## Appendix: The Druyvesteyn distribution and its mean energy

### Premises and conventions

Electrons of mass $m$ and charge $-e$, with $e>0$, move through a gas of atoms of mass $M$ and number density $N$. The following premises define the problem.

1. The electric field is uniform and constant, with magnitude $E$. The electron population is spatially uniform and steady.
2. The atoms are at rest before each collision (cold gas).
3. Electrons collide with atoms alone, and every collision is elastic. No electrons are created or lost.
4. The differential cross section $\sigma(v,\chi)$ depends on the electron speed $v$ and on the scattering angle $\chi$ in the centre-of-mass frame. The momentum-transfer cross section
$$\sigma_m=\int \sigma(v,\chi)\,(1-\cos\chi)\,d\Omega_\chi$$
is independent of $v$. The mean free path $L=1/(N\sigma_m)$ is therefore constant, and the momentum-transfer collision frequency is $\nu=N\sigma_m v=v/L$.
5. The mass ratio $m/M$ is small, and each equation is kept to its leading order in $m/M$.
6. The velocity distribution is represented by two terms,
$$f(v,\theta)=f_0(v)+f_1(v)\cos\theta. \tag{1}$$

The polar angle $\theta$ is measured from the direction of the electric force, which is opposite to the field. The acceleration along this axis is $a=eE/m>0$. The distribution is normalised to the electron density, $n=\int f\,d^3v$. The kinetic energy is $u=mv^2/2$.

The derivation needs two relations between $f_0$ and $f_1$. One comes from the balance of directed motion, the other from the balance of electrons in speed.

### Balance of directed motion

For a steady, uniform population the Boltzmann equation reads $a\,\partial f/\partial v_z=C[f]$, where $z$ is the polar axis and $C$ is the collision term. With $y=\cos\theta$, the derivative at fixed transverse velocity is
$$\frac{\partial}{\partial v_z}=y\frac{\partial}{\partial v}+\frac{1-y^2}{v}\frac{\partial}{\partial y}.$$
Applied to (1), it gives
$$a\frac{\partial f}{\partial v_z}=a\left[y f_0'+y^2f_1'+\frac{1-y^2}{v}f_1\right], \tag{2}$$
where a prime denotes $d/dv$.

To leading order in $m/M$ a collision turns the velocity without changing the speed. The collision term is then the rate of scattering into a direction minus the rate of scattering out of it:
$$C[f]=Nv\int\sigma(v,\chi)\,[f(v,\theta')-f(v,\theta)]\,d\Omega_\chi .$$
Here $\theta'$ is the polar angle before the collision. If $\varphi$ is the azimuth about the final direction,
$$\cos\theta'=\cos\theta\cos\chi+\sin\theta\sin\chi\cos\varphi .$$
The last term averages to zero over $\varphi$. The isotropic part $f_0$ cancels between gain and loss, so that
$$C[f]=-Nv f_1\cos\theta\int\sigma(v,\chi)(1-\cos\chi)\,d\Omega_\chi=-\nu f_1\cos\theta. \tag{3}$$

Multiply (2) and (3) by $y$ and integrate over $-1\le y\le1$. The terms in $f_1'$ and $f_1/v$ are then odd in $y$ and vanish. The remaining terms share the factor $\int_{-1}^{1}y^2dy=2/3$, which leaves
$$a f_0'=-\nu f_1,\qquad f_1=-\frac{aL}{v}\,f_0'. \tag{4}$$

### Speed lost in one collision

The balance in speed depends on the small recoil of the atom, which must now be kept to first order. Let an electron of velocity $\mathbf v'$ strike an atom at rest. The centre of mass moves with velocity $m\mathbf v'/(m+M)$. Relative to it the electron has speed $Mv'/(m+M)$, and an elastic collision preserves this relative speed while turning its direction by $\chi$. Adding the two velocities and squaring gives the final speed $v''$:
$$\frac{v''^2}{v'^2}=\frac{m^2+M^2+2mM\cos\chi}{(m+M)^2}=1-\frac{2mM}{(m+M)^2}(1-\cos\chi).$$
To first order in $m/M$,
$$\frac{v''}{v'}=1-\delta,\qquad \delta=\frac{m}{M}(1-\cos\chi). \tag{5}$$
Since $\delta\ge0$, no collision with an atom at rest raises the speed.

### Balance of electrons in speed

Consider the electrons whose speed is less than $v$. They occupy a sphere of radius $v$ in velocity space. The field carries electrons outward through its surface at the rate, per unit volume of gas,
$$J_E=v^2\int a\cos\theta\,(f_0+f_1\cos\theta)\,d\Omega=\frac{4\pi}{3}\,a v^2 f_1. \tag{6}$$
The $f_0$ term vanishes because $\cos\theta$ averages to zero over the sphere.

Collisions carry electrons inward. A collision with angle $\chi$ takes an electron across the surface if its initial speed $v'$ lies between $v$ and $v/(1-\delta)$. The collision rate does not depend on the incident direction, so the $f_1$ term disappears when that direction is integrated out. The inward rate is
$$J_C=4\pi N\int d\Omega_\chi\int_v^{v/(1-\delta)}v'^3\,\sigma(v',\chi)\,f_0(v')\,dv'.$$
One factor $v'$ in the integrand comes from the collision frequency and two come from the volume element in velocity space. The speed interval has width $v\delta$ to first order. Evaluating the integrand at $v$ therefore gives
$$J_C=4\pi N v^4 f_0\,\frac{m}{M}\int\sigma(v,\chi)(1-\cos\chi)\,d\Omega_\chi
=4\pi\,\frac{m}{M}\,v^3\nu f_0. \tag{7}$$

The number of electrons inside the sphere is constant, and there are no sources or sinks. Hence $J_E=J_C$ at every speed:
$$\frac{a}{3}f_1=\frac{m}{M}\,v\nu f_0=\frac{m}{M}\frac{v^2}{L}f_0. \tag{8}$$

### The distribution

Inserting $f_1$ from (4) into (8) gives a first-order equation for $f_0$ alone,
$$\frac{f_0'}{f_0}=-\frac{3m}{M}\frac{v^3}{(aL)^2}. \tag{9}$$
Its integral is
$$f_0(v)=f_0(0)\exp\left[-\frac{3m}{4M}\frac{v^4}{(aL)^2}\right].$$
With $v^4=4u^2/m^2$ and $aL=eEL/m$, the electron mass cancels between these two factors, and
$$\boxed{f_0\propto\exp\left[-\frac{3m}{M}\frac{u^2}{(eEL)^2}\right]=\exp\left(-\frac{u^2}{b^2}\right),\qquad b=\left(\frac{M}{3m}\right)^{1/2}eEL.} \tag{10}$$
This is the Druyvesteyn distribution. The energy $b$ sets its scale.

### Normalisation and mean energy

The function $f_0$ is a density in velocity space. The number of electrons per unit energy also contains the volume of the velocity shell. From $du=mv\,dv$,
$$4\pi v^2dv=\frac{4\pi v}{m}\,du=\frac{4\pi\sqrt2}{m^{3/2}}\,u^{1/2}du.$$
The $f_1$ term contributes nothing to the density or to the mean energy, because it integrates to zero over angle. The probability density in energy is therefore $F(u)=K u^{1/2}\exp(-u^2/b^2)$, with a constant $K$ fixed by $\int_0^\infty F\,du=1$.

The integrals needed follow from the substitution $t=u^2/b^2$. For $r>-1$,
$$\int_0^\infty u^r e^{-u^2/b^2}du
=\frac{b^{r+1}}{2}\int_0^\infty t^{(r-1)/2}e^{-t}dt
=\frac{b^{r+1}}{2}\,\Gamma\left(\frac{r+1}{2}\right). \tag{11}$$
Setting $r=1/2$ gives the normalisation,
$$F(u)=\frac{2}{b^{3/2}\,\Gamma(3/4)}\,u^{1/2}\exp\left(-\frac{u^2}{b^2}\right). \tag{12}$$
Setting $r=3/2$ gives the integral of $u$ weighted by the same function. The ratio of the two integrals is the mean energy,
$$\boxed{\bar u=b\,\frac{\Gamma(5/4)}{\Gamma(3/4)}=\kappa\left(\frac{M}{m}\right)^{1/2}eEL,\qquad \kappa=\frac{\Gamma(5/4)}{\sqrt3\,\Gamma(3/4)}.} \tag{13}$$
The numerical coefficient is $\kappa$ = 0.427.

Because $L=1/(N\sigma_m)$, the mean energy is proportional to $E/N$ at fixed $\sigma_m$. The factor $(M/m)^{1/2}$ expresses the slow transfer of energy to the atoms: an electron retains energy gained over many free paths.

The Druyvesteyn density lies below a Maxwellian of the same mean energy at both low and high energies, and above it in between. The curves show $bF$ against $u/b$ for (12) and for the normalised Maxwellian density, proportional to $u^{1/2}\exp[-3u/(2\bar u)]$. The vertical line marks their common mean, $\bar u/b$ = 0.740; in these scaled variables the curves are the same for every field, gas density and mass ratio covered by the premises.

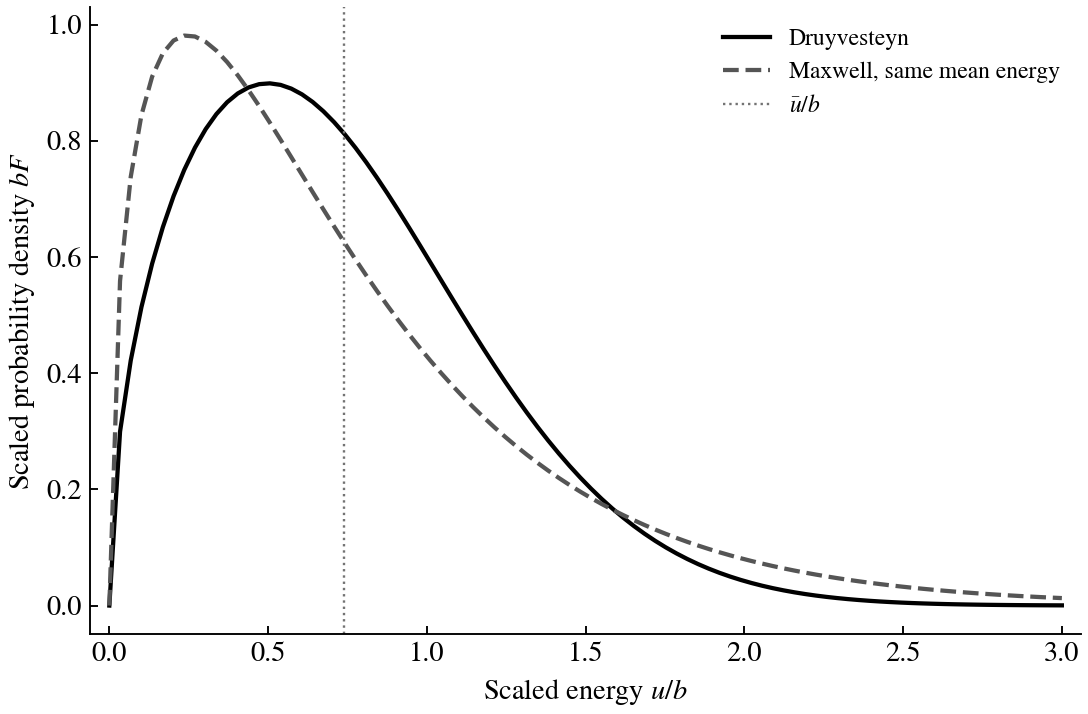

### Drift velocity and energy balance

The same solution gives the drift velocity $w$, the mean velocity along the force. From (1) and (4),
$$w=\frac{4\pi}{3n}\int_0^\infty v^3f_1\,dv
=-\frac{4\pi aL}{3n}\int_0^\infty v^2f_0'\,dv .$$
Integration by parts has no boundary contribution, since $v^2f_0$ vanishes at both limits. Hence
$$w=\frac{8\pi aL}{3n}\int_0^\infty v f_0\,dv=\frac{2aL}{3}\left\langle\frac1v\right\rangle. \tag{14}$$
Angle brackets denote an average over the electrons. Here $1/v=(m/2)^{1/2}u^{-1/2}$, and (11) with $r=0$, combined with the normalisation in (12), gives $\langle u^{-1/2}\rangle=b^{-1/2}\sqrt\pi/\Gamma(3/4)$. Thus
$$w=\frac{aL}{3\,\Gamma(3/4)}\left(\frac{2\pi m}{b}\right)^{1/2}. \tag{15}$$

The mean power that one electron takes from the field is $eEw=maw$. Averaging the energy loss over scattering angle, with weight $\sigma$, gives a loss rate $(2m/M)\nu u$ for an electron of energy $u$, because (5) implies a fractional energy loss $2\delta$ per collision. The mean loss rate is
$$P=\frac{2m}{M}\langle\nu u\rangle=\frac{m^2}{ML}\langle v^3\rangle. \tag{16}$$
Equation (11) with $r=2$ gives $\langle u^{3/2}\rangle=b^{3/2}\sqrt\pi/[2\Gamma(3/4)]$. Consequently $\langle v^3\rangle=(2b^2/m^2)\langle1/v\rangle$. Since $b^2=M(maL)^2/(3m)$, equation (16) becomes
$$P=\frac{2ma^2L}{3}\left\langle\frac1v\right\rangle=maw .$$
The power gained from the field equals the power lost in elastic recoil.

### Consistency of the two-term form

Let $x=u/b$. Equation (8) gives
$$\frac{f_1}{f_0}=\frac{3m}{M}\frac{v^2}{aL}=2\left(\frac{3m}{M}\right)^{1/2}x. \tag{17}$$
At fixed $x$ the anisotropy is thus of order $(m/M)^{1/2}$.

The next term, $f_2(v)P_2(\cos\theta)$ with $P_2(y)=(3y^2-1)/2$, can be estimated from this solution. Take isotropic scattering and set the third and higher terms to zero. The $P_2$ part of (2) is $(2a/3)(f_1'-f_1/v)$. The corresponding collision term is $-\nu f_2$, since $P_2(\cos\chi)$ averages to zero over the sphere. Using (17) and $f_0'=-4x^2f_0/v$, one finds
$$f_2=-\frac{2aL}{3v}\left(f_1'-\frac{f_1}{v}\right)=-\frac{2m}{M}(1-4x^2)f_0. \tag{18}$$

This term would add $(2/5)(f_2'+3f_2/v)$ to $f_0'$ in (4). Since $x\propto v^2$, differentiation of (18) gives the relative size of the addition,
$$\frac{2}{5}\,\frac{f_2'+3f_2/v}{f_0'}=\frac{m}{M}\,\frac{3-32x^2+16x^4}{5x^2}. \tag{19}$$
At any fixed $x>0$ it tends to zero with $m/M$. The two-term form is therefore consistent with the leading-order treatment of the mass ratio.

### Numerical illustration: a mercury-vapour model

Consider mercury vapour at a pressure $p$ = 1 Torr in a field of 50 V/m. The atomic mass is 200.59 amu. The model assumes a gas temperature $T$ of 450 K and a constant momentum-transfer cross section of 5 × 10⁻¹⁹ m². The temperature enters the electron calculation through the ideal-gas density $N=p/(k_BT)$; the atoms remain at rest in the collision model, by premise 2. The equations above then give the following values.

| Quantity | Value |
|---|---|
| Gas density $N$ | 2.15 × 10²² m⁻³ |
| Mean free path $L$ | 93.2 µm |
| Energy $eEL$ | 4.66 meV |
| Mass factor $(M/m)^{1/2}$ | 605 |
| Energy scale $b$ | 1.63 eV |
| Mean energy $\bar u$ | 1.20 eV |
| Drift velocity $w$ | 1040 m/s |

The mean energy follows from (13) as the product of $\kappa$, the mass factor and $eEL$. At this energy, (17) gives $f_1/f_0$ = 0.00424, which is less than one hundredth. The mean thermal energy of the atoms at the assumed temperature, $3k_BT/2$, is 0.0582 eV, less than one tenth of $\bar u$.

These values belong to the model with the assumed temperature and cross section. For this model the mean electron energy is **1.20 eV**.